# Capillary invasion of an open damascene trench

A mobile metal fed from a flat film advances along an open trench when the free energy released by covering the floor and the walls exceeds the free energy of the top surface that it has to create. The problems below turn this balance into a condition on the contact angle and the aspect ratio, and apply it to cobalt reflow in a TiN-lined trench.

## Model and conventions

- **Geometry.** The trench is long, straight and open at the top. Its cross-section is a rectangle of width $w$ and depth $H$, both measured to the liner surface, and its aspect ratio is $A=H/w$. The upper edges are sharp. The flat field beside the trench carries the same liner and is bare of metal. "Advance" means motion along the length of the trench.
- **Interfaces.** The free energies per unit area are $\gamma$ for the free metal surface, $\gamma_s$ for the bare liner and $\gamma_i$ for the metal–liner interface. All three are isotropic and constant. We write $\Delta\gamma=\gamma_s-\gamma_i$ and take partial wetting, $|\Delta\gamma|<\gamma$.
- **Materials.** The temperature is uniform and fixed. The liner is rigid and does not react with the metal. The metal is incompressible, has a volume $\Omega$ per atom, and is neither deposited nor evaporated during the process.
- **Free energy.** The bulk free energy is proportional to the metal volume and is therefore constant. The variable part $E$ is the sum of the interface terms, counted from the state with a bare liner. The model contains no grain-boundary, elastic, gravitational or contact-line energy.
- **Spontaneous change.** A transport path, such as surface diffusion, connects the trench to a source of metal. A displacement is called spontaneous if it lowers the total free energy of trench and source.

Angles between a metal surface and the liner are measured through the metal. They are in radians in formulas and in degrees where marked.

## Problem 1. The contact angle as a measure of energy

A long ridge of metal lies on a flat liner. Its cross-section is a circular segment of fixed area $S_0$ that meets the liner at an angle $\psi$, with $0<\psi<\pi$. Find the angle $\theta$ that minimises the free energy, and express $\Delta\gamma$ and the work of adhesion through it.

**Solution.** A segment of radius $r$ has an arc of length $2r\psi$, a base of length $2r\sin\psi$ and an area $S_0=r^2(\psi-\sin\psi\cos\psi)$. The arc costs $\gamma$ per unit area. The base replaces bare liner by interface and contributes $-\Delta\gamma$ per unit area. After eliminating $r$, the energy per unit length is

$$
E_1(\psi)=2r(\gamma\psi-\Delta\gamma\sin\psi)
=\frac{2\sqrt{S_0}\,(\gamma\psi-\Delta\gamma\sin\psi)}{\sqrt{\psi-\sin\psi\cos\psi}} .
$$

Its derivative factorises:

$$
\frac{dE_1}{d\psi}=\frac{2\sqrt{S_0}\,(\sin\psi-\psi\cos\psi)\,(\Delta\gamma-\gamma\cos\psi)}{(\psi-\sin\psi\cos\psi)^{3/2}} .
$$

The factor $\sin\psi-\psi\cos\psi$ vanishes at $\psi=0$ and has the derivative $\psi\sin\psi>0$, so it is positive on the whole interval. The last factor of the numerator changes sign once, from negative to positive. The minimum therefore lies at the angle given by Young's equation,

$$
\gamma\cos\theta=\gamma_s-\gamma_i . \tag{1}
$$

Covering a unit area of liner changes the free energy by $-\gamma\cos\theta$, which is a gain for $\theta<\pi/2$. The work of adhesion $W$ is the free energy needed to separate a unit area of interface into two free surfaces:

$$
W=\gamma+\gamma_s-\gamma_i=\gamma(1+\cos\theta). \tag{2}
$$

## Problem 2. The price of metal from the source

Metal that enters the trench has to leave the source. Define the capillary pressure of the source as $p=dE/dV$, where $V$ is its volume. Find $p$ for (a) a flat film whose top area and footprint stay fixed while it thins, and (b) an island shaped as a spherical cap with radius of curvature $R$ and contact angle $\theta$.

**Solution.** (a) No interface changes its area when the film thins, so $p=0$.

(b) The cap has a free surface of area $2\pi R^2(1-\cos\theta)$ and a base of area $\pi R^2\sin^2\theta$. With Eq. (1) and the abbreviation $q=(1-\cos\theta)^2(2+\cos\theta)$, its energy and volume are

$$
E=\pi\gamma R^2q,\qquad V=\frac{\pi}{3}R^3q .
$$

Dividing $dE/dR$ by $dV/dR$ gives

$$
p=\frac{2\gamma}{R}. \tag{3}
$$

Withdrawing a volume $dV$ changes the free energy of either source by $-p\,dV$. The chemical potential per atom, counted from that of the flat film, is $\mu=\Omega p$. A flat film thus supplies metal at no cost in interface energy, while an island releases energy as it shrinks.

## Problem 3. The invasion criterion

Metal fills the trench over a length $L$, with a flat top flush with the field. The column ends in a front that keeps its shape as it moves, and it is fed by a flat film. Find the free-energy change per unit advance, $f=dE/dL$, and the condition for spontaneous advance.

**Solution.** Moving the front by $dL$ translates the front region without changing its energy. The net effect is to insert a slice of filled trench of length $dL$. The slice changes three areas:

| Part of the slice | Area | Energy change per unit area |
|---|---|---|
| Floor covered | $w\,dL$ | $-\gamma\cos\theta$ |
| Two walls covered | $2{}H\,dL$ | $-\gamma\cos\theta$ |
| Top surface created | $w\,dL$ | $+\gamma$ |

The source contributes nothing, because $p=0$. Adding the three terms gives

$$
f=\gamma\,[\,w-(w+2{}H)\cos\theta\,]=\gamma w\,[\,1-(1+2{}A)\cos\theta\,]. \tag{4}
$$

The capillary force that pulls the front forward is $-f$. The advance is spontaneous when $f<0$, that is, when

$$
\boxed{\;\cos\theta>\frac{w}{w+2{}H}=\frac{1}{1+2{}A}\;} \tag{5}
$$

The right side is the free perimeter of the cross-section divided by its wetted perimeter. At equality the energy is independent of $L$. With the inequality reversed, the flush column lowers the energy by retreating and returning its metal to the film.

At given $\theta$, the condition contains neither $\gamma$ nor the absolute size of the trench. It therefore has the same form for copper, cobalt or any other metal that meets the premises. Shrinking $w$ and $H$ in proportion leaves the threshold unchanged and reduces the force in proportion to $w$.

## Problem 4. Design forms of the criterion

Rewrite Eq. (5) as a limit on the contact angle, on the aspect ratio and on the work of adhesion. Compare the open trench with a channel closed by a lid of the same liner.

**Solution.** The cosine decreases between $0$ and $\pi$, so Eq. (5) is equivalent to

$$
\theta<\theta_c=\arccos\frac{1}{1+2{}A}. \tag{6}
$$

The critical angle rises with $A$. It tends to zero for a vanishing depth and to $\pi/2$ for a very deep trench. At fixed width, extra depth adds wetted wall without adding free surface.

For $\theta\ge\pi/2$, Eq. (4) gives $f\ge\gamma w>0$, so no aspect ratio lets a flat film feed a flush column. For $\theta<\pi/2$, solving Eq. (5) for $A$ gives

$$
A>A_{\min}=\frac{1-\cos\theta}{2\cos\theta}. \tag{7}
$$

Inserting Eq. (2) into Eq. (5) gives the requirement on adhesion:

$$
W>W_c=\gamma\,\frac{2+2{}A}{1+2{}A}. \tag{8}
$$

| $A$ | Threshold of $\cos\theta$ | $\theta_c$ (degrees) | $W_c/\gamma$ |
|---|---|---|---|
| 0.5 | 0.500 | 60.0 | 1.500 |
| 1 | 0.333 | 70.5 | 1.333 |
| 2 | 0.200 | 78.5 | 1.200 |
| 3 | 0.143 | 81.8 | 1.143 |
| 5 | 0.091 | 84.8 | 1.091 |
| 10 | 0.048 | 87.3 | 1.048 |

A lid replaces the free top by a fourth wetted face. The energy per unit length becomes $-2\gamma(w+H)\cos\theta$, which is negative for every $\theta<\pi/2$. The interval from $\theta_c$ to $\pi/2$ is therefore the range of angles lost by leaving the trench open.

The gap between the critical angle $\theta_c$ of the open trench and the limit $\pi/2$ of the lidded channel narrows steadily as the aspect ratio grows, here on a logarithmic axis. A flat film feeds a flush column in the open trench only below the curve $\theta_c(A)$. The points mark the three model liner surfaces of Problem 8 at $A$ = 3: surfaces I and II lie below the curve, while surface III, at 85°, falls in the gap.

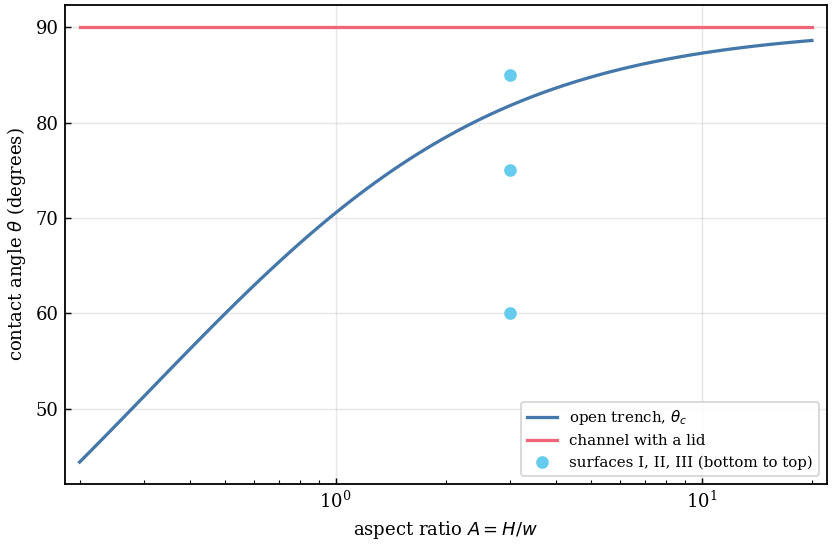

## Problem 5. Tapered walls and a different floor

Let the cross-section be a symmetric trapezoid with top width $w$, floor width $b$ and depth $H$. Let the floor have a contact angle $\theta_f$ and the walls a contact angle $\theta_w$. Find the criterion for a flush column that fills the whole section and is fed by a flat film.

**Solution.** Each wall has the slant length $s=\sqrt{H^2+(w-b)^2/4}$. The slice of Problem 3 now covers a floor of area $b\,dL$ and walls of area $2{}s\,dL$, and it creates the same top surface as before. Hence

$$
f=\gamma\,(w-b\cos\theta_f-2{}s\cos\theta_w),
$$

and the column advances when

$$
b\cos\theta_f+2{}s\cos\theta_w>w. \tag{9}
$$

With equal angles this reads $\cos\theta>w/(b+2{}s)$, which returns Eq. (5) for $b=w$. For a V-groove, $b=0$ and $w/(2{}s)=\sin\beta$, where $\beta$ is half the opening angle. The condition then becomes $\theta<\pi/2-\beta$.

For a rectangle with unequal angles, Eq. (9) becomes

$$
\cos\theta_w>\frac{1-\cos\theta_f}{2{}A}. \tag{10}
$$

In the energy balance the wall cosine carries $2{}A$ times the weight of the floor cosine. Since $1-\cos\theta_f<2$, the condition $\cos\theta_w\ge 1/A$ is sufficient for any floor angle when $A>1$.

## Problem 6. Letting the top surface curve

Return to the rectangle with a single contact angle, and take $A>1/2$. Let the top be a circular arc attached to the two upper edges. It leaves each edge at an angle $\varphi$ to the horizontal, with $|\varphi|<\pi/2$ and $\varphi>0$ for a bulge. The source has a pressure $p$ with $|p|<2\gamma/w$. Find the arc of lowest free energy and the corresponding invasion criterion.

**Solution.** The length $\ell$ of the arc and the area $S$ of the metal cross-section are

$$
\ell=\frac{w\varphi}{\sin\varphi},\qquad
S=wH+\frac{w^2(\varphi-\sin\varphi\cos\varphi)}{4\sin^2\varphi}.
$$

At $\varphi=0$ they take their limiting values $w$ and $wH$. The centre of the arc lies at the height $z=(w/2)\tan(\varphi/2)$ above the field, so for $A>1/2$ a sagging arc stays clear of the floor.

A unit advance takes a volume $S$ from the source. The total free energy per unit advance is therefore

$$
g(\varphi,p)=\gamma\,[\,\ell-(w+2{}H)\cos\theta\,]-pS. \tag{11}
$$

The two geometric derivatives are

$$
\frac{dS}{d\varphi}=\frac{w^2(\sin\varphi-\varphi\cos\varphi)}{2\sin^3\varphi},\qquad
\frac{d\ell}{d\varphi}=\frac{2\sin\varphi}{w}\,\frac{dS}{d\varphi},
$$

which gives

$$
\frac{\partial g}{\partial\varphi}=\left(\frac{2\gamma\sin\varphi}{w}-p\right)\frac{dS}{d\varphi}.
$$

The numerator and the denominator of $dS/d\varphi$ both have the sign of $\varphi$, so this derivative is positive. The bracket rises through zero once, and the minimum of $g$ lies at

$$
\sin\varphi=\frac{pw}{2\gamma}. \tag{12}
$$

Substituting this pressure into Eq. (11) gives the minimum value,

$$
g_{\min}=\gamma w\,[\,G(\varphi)-(1+2{}A)\cos\theta\,],\qquad
G(\varphi)=\frac{\varphi}{2\sin\varphi}+\frac{\cos\varphi}{2}-2{}A\sin\varphi .
$$

The column advances when $g_{\min}<0$, or

$$
\cos\theta>\frac{G(\varphi)}{1+2{}A}. \tag{13}
$$

The arc must also stay attached to the edges. By Gibbs's condition, a contact line is pinned at a sharp edge while its angle to the covered face is at least $\theta$ and its angle to the uncovered face is at most $\theta$. These angles are $\pi/2+\varphi$ for the wall and $\varphi$ for the field. Equation (13) therefore applies in the range

$$
\theta-\frac{\pi}{2}\le\varphi\le\theta. \tag{14}
$$

For a flat-film source, $p=0$ and Eq. (12) gives $\varphi=0$. Since $G(0)=1$, Eq. (13) reduces to Eq. (5). Every angle that satisfies Eq. (5) is below $\pi/2$, so $\varphi=0$ also satisfies Eq. (14). The flush top imposed in Problem 3 is thus the pinned arc of lowest energy for a column fed by a flat film.

## Problem 7. The pressure of the column itself

Find the source pressure $p_*$ at which the column neither advances nor retreats, supposing that such a balance exists within the range (14). Relate it to the shape of a column that is cut off from its source, in the long-column limit where the energy of the ends per unit volume tends to zero. For this isolated column take $\theta\ge\pi/4$, and let the metal cover the floor and the walls with its top pinned at the upper edges.

**Solution.** The balance requires $g_{\min}=0$. The angle $\varphi_*$ and the pressure follow from

$$
G(\varphi_*)=(1+2{}A)\cos\theta,\qquad p_*=\frac{2\gamma\sin\varphi_*}{w}. \tag{15}
$$

Because $\partial g/\partial\varphi=0$ at the minimum, $dg_{\min}/dp=-S<0$. The balance point is therefore unique, and the column advances for $p>p_*$. At $p=0$ we have $g_{\min}=f$, so $p_*$ has the same sign as $f$.

An isolated column has a fixed volume and can trade length against cross-section. Among the pinned arcs it takes the one that minimises its energy per unit volume,

$$
e(\varphi)=\frac{\gamma\,[\,\ell-(w+2{}H)\cos\theta\,]}{S}.
$$

Equation (11) can be written as $g(\varphi,p_*)=S\,[e(\varphi)-p_*]$. This quantity is non-negative and vanishes at $\varphi_*$. The minimum of $e$ is therefore $p_*$, reached at $\varphi_*$, and $p_*\le e(0)=f/(wH)$.

The criterion can now be read from the shape. If Eq. (5) holds and $\theta\ge\pi/4$, the pinned isolated column has a sagging top and a chemical potential $\mu_*=\Omega p_*$ below that of a flat film. If the inequality in Eq. (5) is reversed, the top bulges and $\mu_*$ is positive. In that case an island can still feed the column, provided that $2\gamma/R>p_*$, or

$$
R<R_*=\frac{w}{\sin\varphi_*}. \tag{16}
$$

For an island source, Eqs. (3) and (12) give $\sin\varphi=w/R$. With $\theta<\pi/2$, the pinning range (14) then requires $R\ge w/\sin\theta$.

## Problem 8. Cobalt reflow in a TiN-lined trench of aspect ratio 3

A trench is etched 16 nm wide and 36 nm deep. A conformal TiN liner 2 nm thick covers its floor, its walls and the field, and keeps the corners square.

Treat the cobalt as an isotropic model metal with an assumed surface energy of 2.5 $\mathrm{J/m^{2}}$ and an assumed atomic volume of 0.011 $\mathrm{nm^{3}}$. Consider three model liner surfaces, I, II and III, with assumed contact angles of 60°, 75° and 85° at the reflow temperature. Results that use these parameters describe the model and are not measured properties of cobalt on TiN.

(a) Find the critical angle and the required work of adhesion.

(b) Decide for each surface whether a flat film feeds a flush column.

(c) Find the shape and chemical potential of an isolated column, and the islands that can feed it where a flat film cannot.

(d) Find the threshold if the floor narrows to 8 nm at the same top width and depth. Find it also for the rectangular trench if the floor has an assumed contact angle of 135°.

**Solution.** (a) The liner takes its thickness from each side, leaving $w$ = 12 nm. It raises the floor and the field equally, so $H$ = 36 nm and $A$ = 3. Equation (5) becomes

$$
\cos\theta>\frac17 ,
$$

and Eq. (6) gives $\theta_c$ = 81.8°. This angle follows from the geometry and is independent of the assumed material parameters. The etched dimensions alone would give an aspect ratio of 2.25 and a critical angle of 79.5°, so the narrowing by the liner widens the range of admissible angles.

By Eq. (8), the work of adhesion must exceed $8\gamma/7$. For the assumed surface energy this is 2.86 $\mathrm{J/m^{2}}$.

(b) Equation (4) becomes $f=\gamma w(1-7\cos\theta)$. Together with Eqs. (2) and (7) it gives:

| Quantity | I | II | III |
|---|---|---|---|
| $\theta$ (degrees) | 60 | 75 | 85 |
| $\cos\theta$ | 0.500 | 0.259 | 0.087 |
| $W$ ($\mathrm{J/m^{2}}$) | 3.75 | 3.15 | 2.72 |
| $A_{\min}$ | 0.500 | 1.43 | 5.24 |
| $f$ (eV/nm) | −468 | −152 | 73.0 |
| Flush column | advances | advances | retreats |

Surface III has a contact angle below $\pi/2$, so covering it releases energy. At $A$ = 3 that release is smaller than the cost of the open top. With this surface, invasion from a flat film requires an aspect ratio above 5.24.

(c) Solving Eq. (15) with $A$ = 3 gives:

| Quantity | I | II | III |
|---|---|---|---|
| $\varphi_*$ (degrees) | -24.9 | -7.8 | 3.7 |
| Centre height $z$ (nm) | -1.33 | -0.41 | 0.19 |
| $p_*$ (MPa) | −176 | −56.6 | 27.0 |
| $\mu_*$ (meV) | −12.1 | −3.88 | 1.86 |

All three angles lie in the pinning range (14). On surfaces I and II the top sags, and an atom lowers its free energy by moving from a flat film into the column. On surface III the top bulges, and the column loses metal to a flat film. By Eq. (16), it gains metal from islands with a radius of curvature below 185 nm. The top stays pinned during this feeding for radii down to 12.0 nm.

(d) The tapered walls have a slant length of 36.06 nm. With equal contact angles, Eq. (9) gives a critical angle of 81.4°. The taper lowers the threshold by less than one degree and changes none of the three verdicts in (b).

For the rectangle with the poorly wetted floor, Eq. (10) requires a wall angle below 73.5°. Walls of surface I still draw the model cobalt along the trench, whereas walls of surface II no longer do. At aspect ratio 3, a wall angle below $\arccos(1/A)$, which is 70.5°, makes the flush column advance from a flat film whatever the contact angle of the floor.